The coherent-anomaly relation: critical exponents from a series of cluster approximations

When its free energy has the classical form of premise P2 below, a mean-field cluster approximation of a continuous order-disorder transition gives a susceptibility that diverges with exponent 1 and an order parameter that vanishes with exponent 1/2. The amplitudes in front of these two laws change from one cluster to the next. Under the premises below, that change determines the exponents γ and β of the infinite lattice.

1. Model and conventions

Each site i of a lattice carries a variable sᵢ = ±1, called a spin. It says which of two atomic species occupies the site, as in a model of a binary semiconductor alloy. The energy is

E = −J Σ sᵢsⱼ − h Σ sᵢ,

where J > 0 and the first sum counts each nearest-neighbour bond once. A simple cubic alloy of equal composition whose nearest neighbours prefer to be unlike takes this form, with h = 0, when the sign of sᵢ is reversed on every second site. A nonzero field h then favours one of the two ordered patterns.

The order parameter is the thermal average m = ⟨sᵢ⟩, also called the magnetisation. Below the transition it is taken in the limit h → 0 from above. Above the transition the susceptibility is χ = ∂m/∂h at h = 0, with the dimension of an inverse energy.

A star marks a quantity of the infinite lattice, so its transition temperature is Tc*. A cluster approximation has its own transition temperature Tc. We need three reduced temperatures:

t = (T − Tc*)/Tc*,  ε = (T − Tc)/Tc,  δ = (Tc − Tc*)/Tc*.

Here t is the distance from the true transition, ε the distance from the approximate one, and δ the error in the transition temperature. Since t − δ = (T − Tc)/Tc* and Tc/Tc* = 1 + δ,

t − δ = (1 + δ)ε.  (1)

The sign ≈ means that the ratio of the two sides tends to 1 in the limit concerned.

2. Premises

P1, power laws. As t → 0 the infinite lattice obeys χ* ≈ A t^(−γ) for t > 0 and m* ≈ B(−t)^β for t < 0, with positive constants A and B.

P2, classical members. Near its own Tc, each approximation has a free energy per site whose leading terms are

f = f₀(T) + aεm²/2 + bm⁴/4 − hm,

with positive coefficients a and b that depend on the cluster.

P3, a systematic series. The approximations are labelled by a cluster size L. As L → ∞, Tc tends to Tc* from above, and at any fixed T other than Tc* the results χ(L, t) and m(L, t) tend to χ* and m*.

P4, finite-size scaling. For large L and small |t| the temperature enters through the single variable x = tL^y, with y > 0:

χ(L, t) ≈ L^p F(x),  m(L, t) ≈ L^(−q) G(x).  (2)

The functions F and G are the same for all members, and the powers p and q are still to be found. If the correlation length ξ varies as |t|^(−1/y), then |x| is proportional to (L/ξ)^y, so the premise says that the cluster size matters through its ratio to ξ. We take (2) to hold from large |x| all the way to the member's own transition, at a finite x = x₀ > 0, including the leading singular term there.

3. The singularities of one member

Minimising the free energy of P2 with respect to m gives

aεm + bm³ = h.

For ε > 0 and small h the cubic term drops out of the linear response, so χ ≈ 1/(aε). For ε < 0 and h = 0 the minimum lies at m² = −aε/b. Therefore

χ ≈ χ̄/ε = χ̄ Tc/(T − Tc),  m ≈ m̄(−ε)^(1/2),  (3)

with the amplitudes χ̄ = 1/a and m̄ = (a/b)^(1/2). The exponents 1 and 1/2 follow from the form of the expansion, whatever the size of the cluster. Enlarging the cluster changes the three numbers Tc, χ̄ and m̄, and we now find how they are linked.

4. Derivation from finite-size scaling

Step 1: fix the powers p and q. Hold a small t > 0 fixed and let L grow, so that x → ∞. Substituting L = (x/t)^(1/y) in (2) gives

χ(L, t) ≈ t^(−p/y) · x^(p/y) F(x).

By P3 this has the limit χ*, so the factor x^(p/y) F(x) tends to a constant. That constant does not depend on t, and comparison with P1 requires p/y = γ. For t < 0 the same substitution gives

m(L, t) ≈ (−t)^(q/y) · (−x)^(−q/y) G(x),

and comparison with P1 requires q/y = β. Hence p = γy and q = βy.

Step 2: locate the transition. A member has its transition at t = δ, and by P4 this is the point x = x₀. Thus

δ ≈ x₀L^(−y), or L^y ≈ x₀/δ.  (4)

Near that point, (1) turns the distance from x₀ into

x − x₀ = (t − δ)L^y = (1 + δ)εL^y.  (5)

Step 3: read off the susceptibility amplitude. By (3), χ has a simple pole in T. Since x is linear in T, F has a simple pole in x, so F(x) ≈ R/(x − x₀) with a constant R that is independent of L. Insert this and (5) into (2):

χ ≈ L^(γy) R/[(1 + δ)εL^y].

The coefficient of 1/ε is χ̄, so

(1 + δ)χ̄ ≈ R L^((γ − 1)y).

Step 4: eliminate the cluster size. Replacing L^y by x₀/δ from (4) gives

(1 + δ)χ̄ ≈ R x₀^(γ − 1) δ^(−(γ − 1)).  (6)

Step 5: repeat for the order parameter. By (3), G vanishes as a square root, G(x) ≈ Q(x₀ − x)^(1/2), with a constant Q. Then (2) and (5) give

m ≈ Q L^((1/2 − β)y) (1 + δ)^(1/2) (−ε)^(1/2).

The coefficient of (−ε)^(1/2) is m̄, and (4) removes L again:

(1 + δ)^(1/2) m̄ ≈ (1 + δ) Q x₀^(1/2 − β) δ^(−(1/2 − β)).  (7)

Step 6: take the limit. As the series converges, 1 + δ tends to 1, while δ is proportional to Tc − Tc*. Equations (6) and (7) become

χ̄ ∝ (Tc − Tc*)^(−ψ), with γ = 1 + ψ,  (8)

m̄ ∝ (Tc − Tc*)^(−φ), with β = 1/2 − φ.  (9)

These are the coherent-anomaly relations, valid under P1 to P4 as δ → 0. If γ > 1 and β < 1/2, both amplitudes diverge along the series, and this divergence is the coherent anomaly. Neither L nor y appears in (8) or (9). The exponents can therefore be found from Tc, χ̄ and m̄ without assigning a size to any cluster.

5. Derivation from an envelope

The same relations follow when P4 is replaced by a geometric premise: the power laws of P1 are the envelopes of the curves (3). This means that each curve (3), continued away from its own Tc, touches the corresponding power law with equal value and equal slope. For this argument take γ > 1 and 0 < β < 1/2.

By (1), the susceptibility curve of one member is (1 + δ)χ̄/(t − δ). Equal values and equal logarithmic slopes require

(1 + δ)χ̄/(t − δ) = A t^(−γ),  1/(t − δ) = γ/t.

The second condition places the contact at t = γδ/(γ − 1), which lies above the member's transition and tends to zero with δ. There t − δ = δ/(γ − 1), and the first condition gives

(1 + δ)χ̄ = A (γ − 1)^(γ − 1) γ^(−γ) δ^(−(γ − 1)).

This has the form of (6) and leads to (8).

For the order parameter put τ = −t > 0. The curve of one member is m̄(1 + δ)^(−1/2) (δ + τ)^(1/2), and it must touch Bτ^β. Equal logarithmic slopes require 1/[2(δ + τ)] = β/τ. Hence τ = 2βδ/(1 − 2β) and δ + τ = δ/(1 − 2β). Equal values then give

m̄(1 + δ)^(−1/2) = B (2β)^β (1 − 2β)^(1/2 − β) δ^(−(1/2 − β)),

which has the form of (7) and leads to (9).

6. Three members of a simple cubic series

We use the cluster variation method, with a site, a pair and a square as the largest cluster. Let kB be Boltzmann's constant, K = J/(kB T), and c = ⟨sᵢsⱼ⟩ the nearest-neighbour correlation. The lattice has three bonds and three elementary squares per site. Each approximation is defined by

f/(kB T) = −3Kc − Σ wₙSₙ − hm/(kB T),

where Sₙ is the entropy of a cluster of n sites, in units of kB. The weights wₙ are

site: w₁ = 1, with c = m²;
pair: w₂ = 3, w₁ = −5;
square: w₄ = 3, w₂ = −9, w₁ = 7.

They remove double counting. The pair member counts 3·2 − 5 = 1 site. The square member counts 3·4 − 9 = 3 bonds and 3·4 − 9·2 + 7 = 1 site.

Define g(K) = 1/(kB Tχ), so that Jχ = K/g. We take the transition at the first zero Kc of g reached on cooling. Since K − Kc = −Kε, we have g ≈ −g′(Kc)Kε near that zero, and (3) gives

Jχ̄ = −1/g′(Kc).  (10)

Site. Here ∂S₁/∂m = −artanh m, so minimising f gives h = kB T artanh m − 6Jm. Thus g = 1 − 6J/(kB T), Kc = 1/6 and Jχ̄ = 1/6.

For the other two members, m and c fix the probabilities of the site and of the pair. The square has a positive weight, so minimising f maximises S₄ at given m and c. Each cluster therefore has a Boltzmann distribution proportional to exp(Kₙ Σ sᵢsⱼ + HₙM). The sum runs over the ℓₙ bonds of the cluster, M is its total spin, and Kₙ and Hₙ are Lagrange multipliers. For such a distribution ∂Sₙ/∂c = −ℓₙKₙ and ∂Sₙ/∂m = −nHₙ, so f is stationary when

K = (1/3) Σ wₙℓₙKₙ,  h/(kB T) = Σ wₙnHₙ.  (11)

Above the transition, symmetry under reversal of all spins leaves c unchanged to first order in h. The linear response of a cluster is nm = VₙHₙ, where Vₙ = ⟨M²⟩ at zero field. The second equation of (11) becomes

g = Σ wₙn²/Vₙ.  (12)

A site has V₁ = 1. A pair has c = tanh K₂ and V₂ = 2(1 + c).

Pair. Equation (11) gives K₂ = K, and (12) gives

g = 6/(1 + c) − 5 = (1 − 5c)/(1 + c).

The zero is at c = 1/5, so Kc = (1/2) ln(3/2). There g′ = −6(1 − c)/(1 + c) = −4, and (10) gives Jχ̄ = 1/4.

Square. Of its 16 states, two have bond sum 4 and M = ±4, eight have bond sum 0 and M = ±2, four have bond sum 0 and M = 0, and two have bond sum −4 and M = 0. The partition function is Z = 12 + 4 cosh 4K₄. With u = tanh 2K₄,

c = (1/4) ∂(ln Z)/∂K₄ = u/(2 − u²),

V₄ = 32[exp(4K₄) + 1]/Z = 8(1 + u)/(2 − u²).

Equations (11) and (12) give

K = 4K₄ − 3K₂ = 2 artanh u − 3 artanh c,

g = 48/V₄ − 18/(1 + c) + 7 = (1 − 2u)(2 − 3u)/(2 − u).

The derivative dK/du = (2 − 5u²)/[(1 − u²)(4 − u²)] is positive from u = 0 to u = 1/2, so cooling first reaches the zero at u = 1/2. There c = 2/7 and Kc = ln 3 − (3/2) ln(9/5). At this point dg/du = −2/3 and dK/du = 4/15. Hence g′ = −5/2 and Jχ̄ = 2/5.

7. Numerical illustration

Write θ = kB Tc/J = 1/Kc, and label each member by the number of sites in its largest cluster:

site: θ₁ = 6.0000, Jχ̄₁ = 0.1667;
pair: θ₂ = 4.9326, Jχ̄₂ = 0.2500;
square: θ₄ = 4.6097, Jχ̄₄ = 0.4000.

The transition temperature falls and the amplitude rises along the series. We assume that these three members belong to a series that obeys the premises, and we apply the limiting law (8) at their finite δ. Taking ratios removes the prefactor and leaves two equations for ψ and θ* = kB Tc*/J:

ψ = ln(χ̄₂/χ̄₁)/ln[(θ₁ − θ*)/(θ₂ − θ*)] = ln(χ̄₄/χ̄₂)/ln[(θ₂ − θ*)/(θ₄ − θ*)].

Their numerical solution is θ* = 4.513 and ψ = 0.32, so γ = 1.32. Three approximations, each with exponent 1, have together produced an exponent above 1.

In this fit the members have δ = 0.33, 0.093 and 0.021. To measure the effect of the factor 1 + δ dropped in step 6, keep it as in (6), which amounts to replacing each χ̄ₙ by θₙχ̄ₙ. The solution is then θ* = 4.586 and γ = 1.15. The two forms coincide as δ → 0, so the gap between the estimates comes from the finite δ of these small clusters.

Each member's susceptibility curve (3) touches the envelope A t^(−γ) once, and the contact moves toward Tc* as the cluster grows. The figure shows the ratio of the envelope to each curve for the second fit, θ* = 4.586 and γ = 1.15, which gives all three members the same A. The ratio, drawn as zero below the member's own transition at t = δ, rises to 1 at the contact t = γδ/(γ − 1), which is 2.4 for the site, 0.58 for the pair and 0.039 for the square.

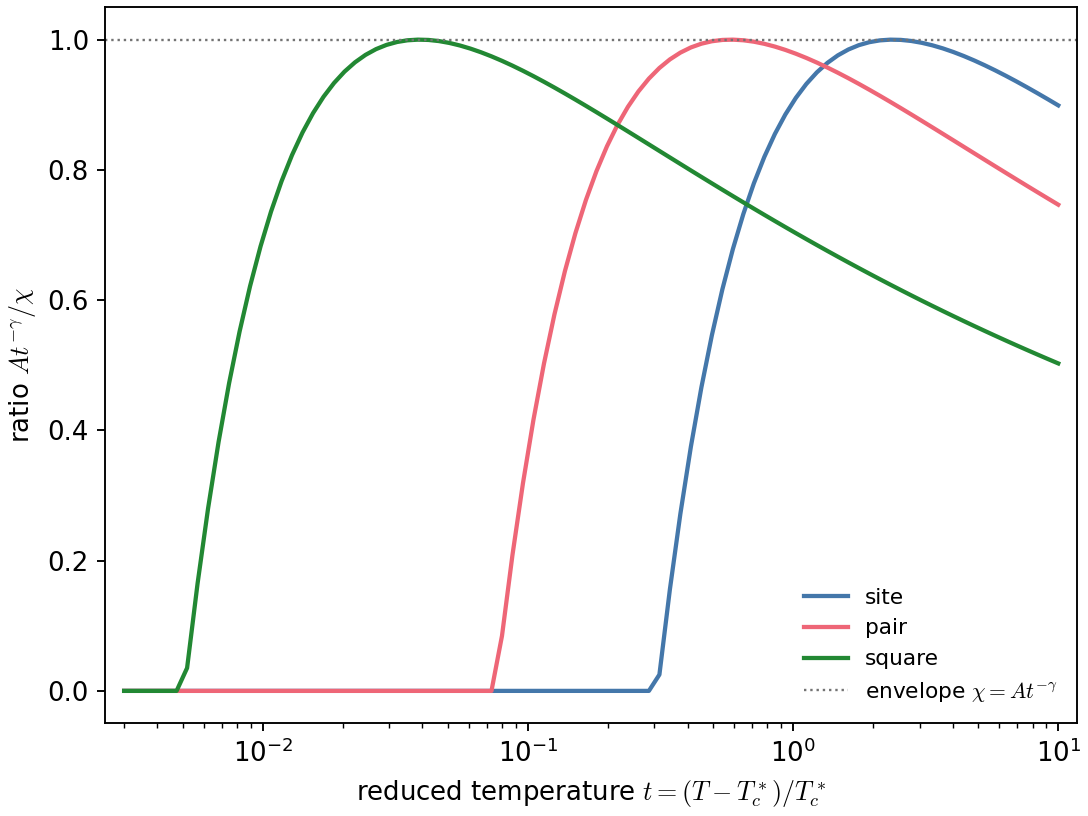

The relation also gives the transition temperature when the exponent is specified. Take an assumed γ = 1.24, which lies between the two estimates, so that ψ = 0.24. For the pair and the square, (8) requires

ρ = (θ₂ − θ*)/(θ₄ − θ*) = (χ̄₄/χ̄₂)^(1/ψ) = 7.09.

Solving for θ* gives θ* = (ρθ₄ − θ₂)/(ρ − 1). With this assumed exponent, the estimate for the simple cubic model is kB Tc*/J = 4.56, which lies between the two fitted values and below the transition temperature of each of the three members.